\section{Level spacing and intersubband strength of a polar triangular well}

\subsection{Model, conventions and result}

An InGaN layer of width $L$, grown along the polar $c$ axis, lies between two semi-infinite GaN barriers. The sum of the spontaneous and piezoelectric polarisations is taken to be uniform within each layer and to change by a step of magnitude $\sigma$ at each interface, so that the two interfaces carry bound sheet charges $+\sigma$ and $-\sigma$. There is no free charge to screen them, and the field in the barriers is zero. Continuity of the normal component of the electric displacement then gives a uniform field in the well, of magnitude
\begin{equation}
F=\frac{\sigma}{\varepsilon_0\varepsilon_r},
\label{eq:tw-field}
\end{equation}
where $\varepsilon_r$ is the static relative permittivity of the well along $c$ and SI units are used. We put $z=0$ at the positively charged interface and let $z$ point into the well, along the field. An electron of charge $-e$, with $e>0$, has the potential energy $eFz$.

The electron is described by an envelope function in one parabolic band, with a constant effective mass $m$ along $z$. The interface at $z=0$ is a hard wall. A wide well means that the second interface is dropped and the linear potential is continued to infinity; Section~\ref{sec:tw-finite} restores that interface. The envelopes obey
\begin{equation}
H\psi_n=E_n\psi_n,\qquad
H=-\frac{\hbar^2}{2m}\frac{d^2}{dz^2}+V(z),\qquad
\psi_n(0)=0,
\label{eq:tw-H}
\end{equation}
on $z\ge0$, with $V(z)=eFz$ and $F>0$. Levels are numbered upward from $n=1$. The $\psi_n$ are real and normalised, and their signs are fixed by $\psi_n'(0)>0$.

All subbands have the same in-plane dispersion. In the dipole approximation, light polarised along $z$ conserves the in-plane wave vector, so the transition energy is $E_{nj}=E_n-E_j$ at every such wave vector. The dipole length and the oscillator strength of the transition $j\to n$ are defined by
\begin{equation}
z_{nj}=\int_0^\infty\psi_n\,z\,\psi_j\,dz,\qquad
f_{jn}=\frac{2m}{\hbar^2}\,E_{nj}\,z_{nj}^2 .
\label{eq:tw-def}
\end{equation}
This strength is referred to the effective mass. Referred to the free-electron mass $m_e$, it would be larger by the factor $m_e/m$.

The problem has one length scale and one energy scale,
\begin{equation}
\ell=\left(\frac{\hbar^2}{2meF}\right)^{1/3},\qquad
E_*=eF\ell=\frac{\hbar^2}{2m\ell^2}
=\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3}.
\label{eq:tw-scales}
\end{equation}
With $z=\ell x$, $E=aE_*$ and $\psi=\ell^{-1/2}u(x)$, Eq.~\eqref{eq:tw-H} becomes
\begin{equation}
-u''+xu=au,\qquad u(0)=0,\qquad \int_0^\infty u^2\,dx=1 .
\label{eq:tw-red}
\end{equation}
Multiplying by $u$ and integrating gives $a=\int_0^\infty(u'^2+xu^2)\,dx$, so every eigenvalue is positive. The result to be derived is that the eigenvalues $a_n$ are the magnitudes of the zeros of the Airy function $\mathrm{Ai}$, and that
\begin{equation}
E_{21}=(a_2-a_1)E_*=1.750\left(\frac{\hbar^2e^2F^2}{2m}\right)^{1/3},
\qquad
f_{12}=\frac{4}{(a_2-a_1)^3}=0.747
\label{eq:tw-result}
\end{equation}
for every $F>0$ and every $m$.

\subsection{First derivation: Airy functions in position space}

\paragraph{Levels.}
In the variable $y=x-a$, Eq.~\eqref{eq:tw-red} is Airy's equation $d^2u/dy^2=yu$. Its general solution is a combination of $\mathrm{Ai}(y)$ and $\mathrm{Bi}(y)$. As $y\to+\infty$, $\mathrm{Bi}$ grows without bound, whereas $\mathrm{Ai}$ and $\mathrm{Ai}'$ decay as $\exp(-\frac{2}{3}y^{3/2})$ times a power of $y$. Normalisability removes $\mathrm{Bi}$, and the wall imposes
\begin{equation}
\mathrm{Ai}(-a_n)=0,\qquad E_n=a_nE_* .
\label{eq:tw-zeros}
\end{equation}
The two smallest roots are $a_1=2.33811$ and $a_2=4.08795$. Their difference, 1.74984, is the coefficient of $E_{21}$ in Eq.~\eqref{eq:tw-result}.

\paragraph{Normalisation.}
Let $A(x)$ be any solution of $A''=(x-a_n)A$. Differentiation and use of this equation give
\begin{equation}
\frac{d}{dx}\left[(x-a_n)A^2-A'^2\right]
=A^2+2\left[(x-a_n)A-A''\right]A'=A^2 .
\label{eq:tw-normprim}
\end{equation}
For $A=\mathrm{Ai}(x-a_n)$ the bracket on the left vanishes at infinity and equals $-\mathrm{Ai}'(-a_n)^2$ at the wall. Hence $\int_0^\infty A^2dx=\mathrm{Ai}'(-a_n)^2$, and the normalised eigenfunctions with the chosen sign are
\begin{equation}
u_n(x)=\frac{\mathrm{Ai}(x-a_n)}{\mathrm{Ai}'(-a_n)} .
\label{eq:tw-un}
\end{equation}

\paragraph{Dipole integral.}
Let $B(x)$ solve $B''=(x-a_j)B$ for a different level $j$, and write $\Delta=a_n-a_j$ and $\bar a=(a_n+a_j)/2$. We seek an antiderivative of $xAB$ in terms of the three products
\begin{equation}
P=AB,\qquad Q=A'B',\qquad W=A'B-AB' .
\end{equation}
Eliminating the second derivatives with the two differential equations, and using $x-a_n=x-\bar a-\Delta/2$ and $x-a_j=x-\bar a+\Delta/2$, we find
\begin{equation}
W'=-\Delta\,P,\qquad
Q'=(x-a_n)AB'+(x-a_j)A'B=(x-\bar a)P'+\frac{W\Delta}{2} .
\label{eq:tw-products}
\end{equation}
The second relation can be rearranged as
\begin{equation}
\frac{d}{dx}\left[Q-(x-\bar a)P\right]=\frac{W\Delta}{2}-P .
\label{eq:tw-QP}
\end{equation}
Now form
\begin{equation}
G=-\left(\frac{x}{\Delta}+\frac{2}{\Delta^3}\right)W
+\frac{2}{\Delta^2}\left[Q-(x-\bar a)P\right].
\label{eq:tw-G}
\end{equation}
By Eqs.~\eqref{eq:tw-products} and \eqref{eq:tw-QP}, its derivative is
\begin{equation}
G'=-\frac{W}{\Delta}+\left(x+\frac{2}{\Delta^2}\right)P
+\frac{W}{\Delta}-\frac{2}{\Delta^2}P=xP ,
\end{equation}
so $G$ is the required antiderivative.

Take $A=u_n$ and $B=u_j$. At infinity all three products vanish faster than any power of $x$. At the wall $P=W=0$, because both functions vanish there, and $Q=1$, because Eq.~\eqref{eq:tw-un} gives each of them unit slope. Integrating the first of Eqs.~\eqref{eq:tw-products} shows that the two states are orthogonal, so the dipole length does not depend on the origin of the coordinate. Integrating $G'=xP$ gives
\begin{equation}
z_{nj}=\ell\,\bigl[G(\infty)-G(0)\bigr]=-\frac{2\ell}{(a_n-a_j)^2}.
\label{eq:tw-zA}
\end{equation}

\paragraph{Strength.}
Insert Eqs.~\eqref{eq:tw-zeros} and \eqref{eq:tw-zA} into the definition \eqref{eq:tw-def}. Since $2mE_*\ell^2/\hbar^2=1$ by Eq.~\eqref{eq:tw-scales},
\begin{equation}
f_{jn}=\frac{2mE_*\ell^2}{\hbar^2}\,(a_n-a_j)\,\frac{4}{(a_n-a_j)^4}
=\frac{4}{(a_n-a_j)^3}.
\label{eq:tw-fA}
\end{equation}
For $j=1$ and $n=2$ this is Eq.~\eqref{eq:tw-result}, with $|z_{21}|=0.653\,\ell$. The spacing grows as $F^{2/3}$ and the squared dipole length falls as $F^{-2/3}$, so the field cancels from their product.

\subsection{Second derivation: momentum space and the force of the wall}

This route obtains the levels from a first-order equation in momentum space and the dipole length from commutators. It takes the bound states to be smooth for $z\ge0$ and to decay, with their derivatives, faster than any power of $z$.

\paragraph{Levels.}
For a solution of Eq.~\eqref{eq:tw-red}, define
\begin{equation}
\phi(k)=\int_0^\infty u(x)\,e^{-ikx}\,dx,\qquad s=u'(0).
\end{equation}
The slope $s$ is not zero, because a solution of a second-order linear equation with $u(0)=u'(0)=0$ vanishes identically. Two integrations by parts turn $-u''$ into $k^2\phi+s$, and multiplication by $x$ becomes $i\,d/dk$. Therefore
\begin{equation}
i\phi'+(k^2-a)\phi=-s .
\label{eq:tw-mom}
\end{equation}
With the phase $\theta(k)=k^3/3-ak$ this reads
\begin{equation}
\frac{d}{dk}\left(\phi\,e^{-i\theta}\right)=is\,e^{-i\theta}.
\label{eq:tw-factor}
\end{equation}
By the Riemann--Lebesgue lemma, $\phi$ tends to zero as $k\to\pm\infty$. The integral of the right-hand side over the whole $k$ axis must then vanish. Since $\theta$ is odd and $s\neq0$, every eigenvalue satisfies
\begin{equation}
J(a)\equiv\int_0^\infty\cos\left(\frac{k^3}{3}-ak\right)dk=0 ,
\label{eq:tw-J}
\end{equation}
where the improper integral converges because $\theta'=k^2-a$ grows without bound.

Conversely, let $a$ be a root of $J$ and choose any $s\ne0$. Then
\begin{equation}
\phi(k)=is\,e^{i\theta(k)}\int_{-\infty}^{k}e^{-i\theta(q)}\,dq
=-is\,e^{i\theta(k)}\int_{k}^{\infty}e^{-i\theta(q)}\,dq
\end{equation}
solves Eq.~\eqref{eq:tw-mom}, and integration by parts shows that $\phi\sim-s/k^2$ at both ends of the axis. Its inverse Fourier transform $U(x)$ is thus continuous and square integrable, and obeys $-U''+(x-a)U=-s\,\delta(x)$. By the Liouville--Green theorem, any nonzero solution of the homogeneous equation oscillates as $x\to-\infty$ with an amplitude proportional to $|x|^{-1/4}$, and is not square integrable. Hence $U=0$ for $x<0$. Continuity gives $U(0)=0$, and the delta function gives $U'(0^+)=s$, so $U$ is an eigenfunction. The roots of $J$ and the eigenvalues therefore coincide.

To evaluate $J$, write it as the real part of $\int_0^\infty e^{i\theta}dk$. The integrand is entire, and the arc at infinity between the real axis and the ray $k=te^{i\pi/6}$ contributes nothing, by the estimate of Jordan's lemma. Rotating the contour onto that ray gives the absolutely convergent form
\begin{equation}
J(a)=\int_0^\infty\exp\left(-\frac{t^3}{3}+\frac{at}{2}\right)
\cos\left(\frac{\pi}{6}-\frac{\sqrt{3}\,at}{2}\right)dt .
\label{eq:tw-Jrot}
\end{equation}
Numerical quadrature places its first two positive roots at 2.33811 and 4.08795, so that $E_{21}=1.74984\,E_*$.

\paragraph{Boundary term.}
We return to physical units and keep $V(z)$ general for the moment. Let $v(z)$ be a smooth, decaying function that need not vanish at the wall. Two integrations by parts, with $\psi_n(0)=0$ and $H\psi_n=E_n\psi_n$, give Green's identity in the form
\begin{equation}
\int_0^\infty\psi_n\,(H-E_n)\,v\,dz=-\frac{\hbar^2}{2m}\,\psi_n'(0)\,v(0),
\label{eq:tw-green}
\end{equation}
where $H$ acts as a differential expression. Its commutators with the coordinate and with the derivative are
\begin{equation}
[H,z]=-\frac{\hbar^2}{m}\frac{d}{dz},\qquad
\left[H,\frac{d}{dz}\right]=-V'(z).
\label{eq:tw-comm}
\end{equation}
They involve the matrix elements
\begin{equation}
d_{nj}=\int_0^\infty\psi_n\psi_j'\,dz,\qquad
K_{nj}=\int_0^\infty\psi_nV'\psi_j\,dz .
\end{equation}

First choose $v=z\psi_j$. The first commutator gives $Hv=E_jv-(\hbar^2/m)\psi_j'$. Since $v(0)=0$, Eq.~\eqref{eq:tw-green} yields
\begin{equation}
E_{nj}\,z_{nj}=-\frac{\hbar^2}{m}\,d_{nj}.
\label{eq:tw-vel}
\end{equation}
Next choose $v=\psi_j'$. The second commutator gives $Hv=E_jv-V'\psi_j$. This function does not vanish at the wall, and the boundary term survives:
\begin{equation}
E_{nj}\,d_{nj}=\frac{\hbar^2}{2m}\,\psi_n'(0)\,\psi_j'(0)-K_{nj}.
\label{eq:tw-force}
\end{equation}
The right-hand side is the matrix element of the total force. The first term is the force of the wall, and the second is the force $-V'$ of the potential.

\paragraph{Force balance.}
In the triangular well $V'=eF$ is constant. Eigenfunctions of different levels are orthogonal, as Eq.~\eqref{eq:tw-green} with $v=\psi_j$ shows, so $K_{nj}=eF\,\delta_{nj}$. For $n=j$ the left-hand side of Eq.~\eqref{eq:tw-force} is zero, and the wall balances the electric force:
\begin{equation}
\frac{\hbar^2}{2m}\,\psi_n'(0)^2=eF .
\label{eq:tw-balance}
\end{equation}
All normalised states thus have the same slope at the wall. For $n\neq j$ the electric force drops out of Eq.~\eqref{eq:tw-force}, while the wall term is again $eF$, because the slopes are equal and positive. Hence $d_{nj}=eF/E_{nj}$, and Eq.~\eqref{eq:tw-vel} gives
\begin{equation}
z_{nj}=-\frac{\hbar^2eF}{mE_{nj}^2}.
\label{eq:tw-zB}
\end{equation}

\paragraph{Strength.}
The definition \eqref{eq:tw-def} now yields
\begin{equation}
f_{jn}=\frac{2\hbar^2e^2F^2}{mE_{nj}^3}=4\left(\frac{E_*}{E_{nj}}\right)^3 .
\label{eq:tw-fB}
\end{equation}
With the spacing found from Eq.~\eqref{eq:tw-Jrot}, $f_{12}=0.747$ at every field, which completes the second derivation of Eq.~\eqref{eq:tw-result}. Airy's integral representation states that $J(a)=\pi\,\mathrm{Ai}(-a)$, so the two routes give the same levels for all $n$. Equations~\eqref{eq:tw-zA} and \eqref{eq:tw-zB} then agree in magnitude and sign, since $\hbar^2eF/m=2\ell E_*^2$.

\paragraph{Share of the total strength.}
The eigenfunctions form a complete set on the half-line. Using Eq.~\eqref{eq:tw-vel} for one factor of $z_{n1}$ in Eq.~\eqref{eq:tw-def} gives the Thomas--Reiche--Kuhn sum rule,
\begin{equation}
\sum_{n>1}f_{1n}=-2\sum_{n}z_{1n}d_{n1}
=-2\int_0^\infty z\,\psi_1\psi_1'\,dz=1 .
\end{equation}
The lowest transition therefore carries 74.7\% of the strength out of the lowest subband, and all higher transitions together carry 25.3\%, whatever the field.

\subsection{What each route assumes}

\paragraph{Shared premises.}
Both routes treat a single electron in one parabolic band with a mass independent of position and energy. Both use one infinitely high wall, a uniform unscreened field on the whole half-line, and dipole coupling to light polarised along $z$. These premises suffice for the independence of the field before any equation is solved. In the reduced variables,
\begin{equation}
f_{jn}=(a_n-a_j)\left(\int_0^\infty u_n\,x\,u_j\,dx\right)^2 ,
\end{equation}
and Eq.~\eqref{eq:tw-red}, which fixes every quantity on the right, contains neither $F$ nor $m$. The two derivations supply the value of this pure number.

\paragraph{First route.}
The linear potential is used from the first step, to identify the equation as Airy's. The route takes as known the behaviour of $\mathrm{Ai}$ and $\mathrm{Bi}$ at large positive argument and the zeros of $\mathrm{Ai}$. The antiderivatives \eqref{eq:tw-normprim} and \eqref{eq:tw-G} follow from the differential equation without any boundary condition, and the hard wall enters when they are evaluated at the end points. They consequently hold for any solutions of Airy's equation on any interval where the field and the mass are constant.

\paragraph{Second route.}
No eigenfunction is written down in position space. The decay of the bound states is a premise, needed for the Fourier transform and for dropping the boundary terms at infinity. The calculation of the levels uses the linear potential to make Eq.~\eqref{eq:tw-mom} first order, and it uses the Riemann--Lebesgue lemma and the Liouville--Green theorem to identify the roots of $J$ with the eigenvalues. Completeness is needed for the sum rule but not for $f_{12}$.

The calculation of the strength uses the constant mass in Eq.~\eqref{eq:tw-comm} and the hard wall in Eq.~\eqref{eq:tw-green}. The uniform field enters afterwards, through $K_{nj}=eF\,\delta_{nj}$. For any smooth confining $V(z)$ with the stated decay, the diagonal part of Eq.~\eqref{eq:tw-force} gives $(\hbar^2/2m)\psi_n'(0)^2=K_{nn}$, and the same steps lead to
\begin{equation}
f_{jn}=\frac{2\hbar^2}{mE_{nj}^3}\left(\sqrt{K_{nn}K_{jj}}-K_{nj}\right)^2 ,
\qquad n\ne j .
\label{eq:tw-general}
\end{equation}
If a static screening charge makes the field nonuniform, Eq.~\eqref{eq:tw-general} takes the place of Eq.~\eqref{eq:tw-fB}, with the levels and states of the screened potential.

\subsection{A model well of finite width}
\label{sec:tw-finite}

The premise of a wide well can be tested by placing a second hard wall at $z=L$, that is, at $x=\lambda=L/\ell$. The solution with reduced energy $b$ that vanishes there is
\begin{equation}
w(x)=\mathrm{Bi}(\lambda-b)\,\mathrm{Ai}(x-b)-\mathrm{Ai}(\lambda-b)\,\mathrm{Bi}(x-b),
\end{equation}
and the levels $b_nE_*$ follow from $w(0)=0$. The Wronskian of $w$ and $\mathrm{Bi}(x-b)$ is independent of $x$. Equating its values at the two walls gives the ratio of the slopes,
\begin{equation}
r_n=\frac{w_n'(\lambda)}{w_n'(0)}=\frac{\mathrm{Bi}(-b_n)}{\mathrm{Bi}(\lambda-b_n)} .
\end{equation}
Evaluated between the walls, Eq.~\eqref{eq:tw-normprim} gives the squared norm $w_n'(0)^2(1-r_n^2)$. Equation~\eqref{eq:tw-G} gives the dipole integral $-2w_1'(0)w_2'(0)(1-r_1r_2)/(b_2-b_1)^2$. The strength is therefore
\begin{equation}
f_{12}^{(L)}=\frac{4}{(b_2-b_1)^3}\,
\frac{(1-r_1r_2)^2}{(1-r_1^2)(1-r_2^2)} .
\label{eq:tw-finite}
\end{equation}
It depends on the field through $\lambda\propto LF^{1/3}$. As $\lambda\to\infty$, the growth of $\mathrm{Bi}$ and the decay of $\mathrm{Ai}$ send $b_n$ to $a_n$ and $r_n$ to zero, and Eq.~\eqref{eq:tw-result} is recovered.

The strength with two walls lies well above the one-wall value of 0.747 in a narrow well and settles onto it as the well widens or the field grows. The figure shows Eq.~\eqref{eq:tw-finite} as a function of $\lambda$ alone, so the same curve holds for every mass, width and field. The vertical line marks $\lambda=6.58$, the smallest reduced width in Table~\ref{tab:tw}, where the two strengths already nearly coincide.

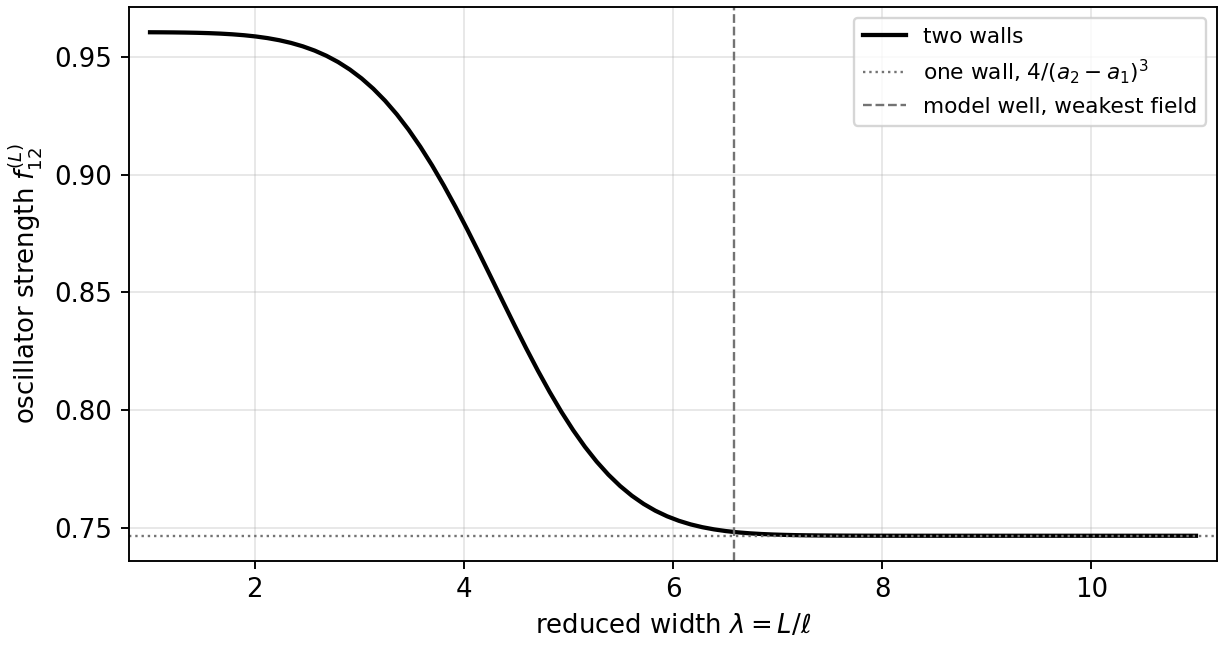

Table~\ref{tab:tw} evaluates these formulas for a model well with an assumed mass $m=0.2\,m_e$, an assumed width $L=10$~nm and three assumed polarisation steps. The model well is assigned the static permittivity of GaN along $c$, $\varepsilon_r=10.4$ (compiled value, Ioffe Institute). The entries are results of this model.

\begin{table}[h]
\centering
\caption{Model well with the field of Eq.~\eqref{eq:tw-field}. The columns $E_{21}$, $|z_{21}|$ and $f_{12}$ refer to the well with one wall; $f_{12}^{(L)}$ is the strength with two walls, from Eq.~\eqref{eq:tw-finite}.}
\label{tab:tw}
\begin{tabular}{cccccccc}
\hline
$\sigma$ (C/m$^2$) & $F$ (V/nm) & $\ell$ (nm) & $E_{21}$ (meV) & $|z_{21}|$ (nm) & $f_{12}$ & $L/\ell$ & $f_{12}^{(L)}$ \\
\hline
0.005 & 0.0543 & 1.52 & 144 & 0.993 & 0.7466 & 6.58 & 0.7482 \\
0.01 & 0.1086 & 1.21 & 229 & 0.788 & 0.7466 & 8.29 & 0.7466 \\
0.02 & 0.2172 & 0.96 & 364 & 0.625 & 0.7466 & 10.45 & 0.7466 \\
\hline
\end{tabular}
\end{table}

From the weakest to the strongest field, the spacing rises by a factor of 2.52 and the squared dipole length falls by the same factor, leaving $f_{12}$ unchanged. Among the three cases the second wall alters the strength most at the weakest field, where the change is 0.22\%.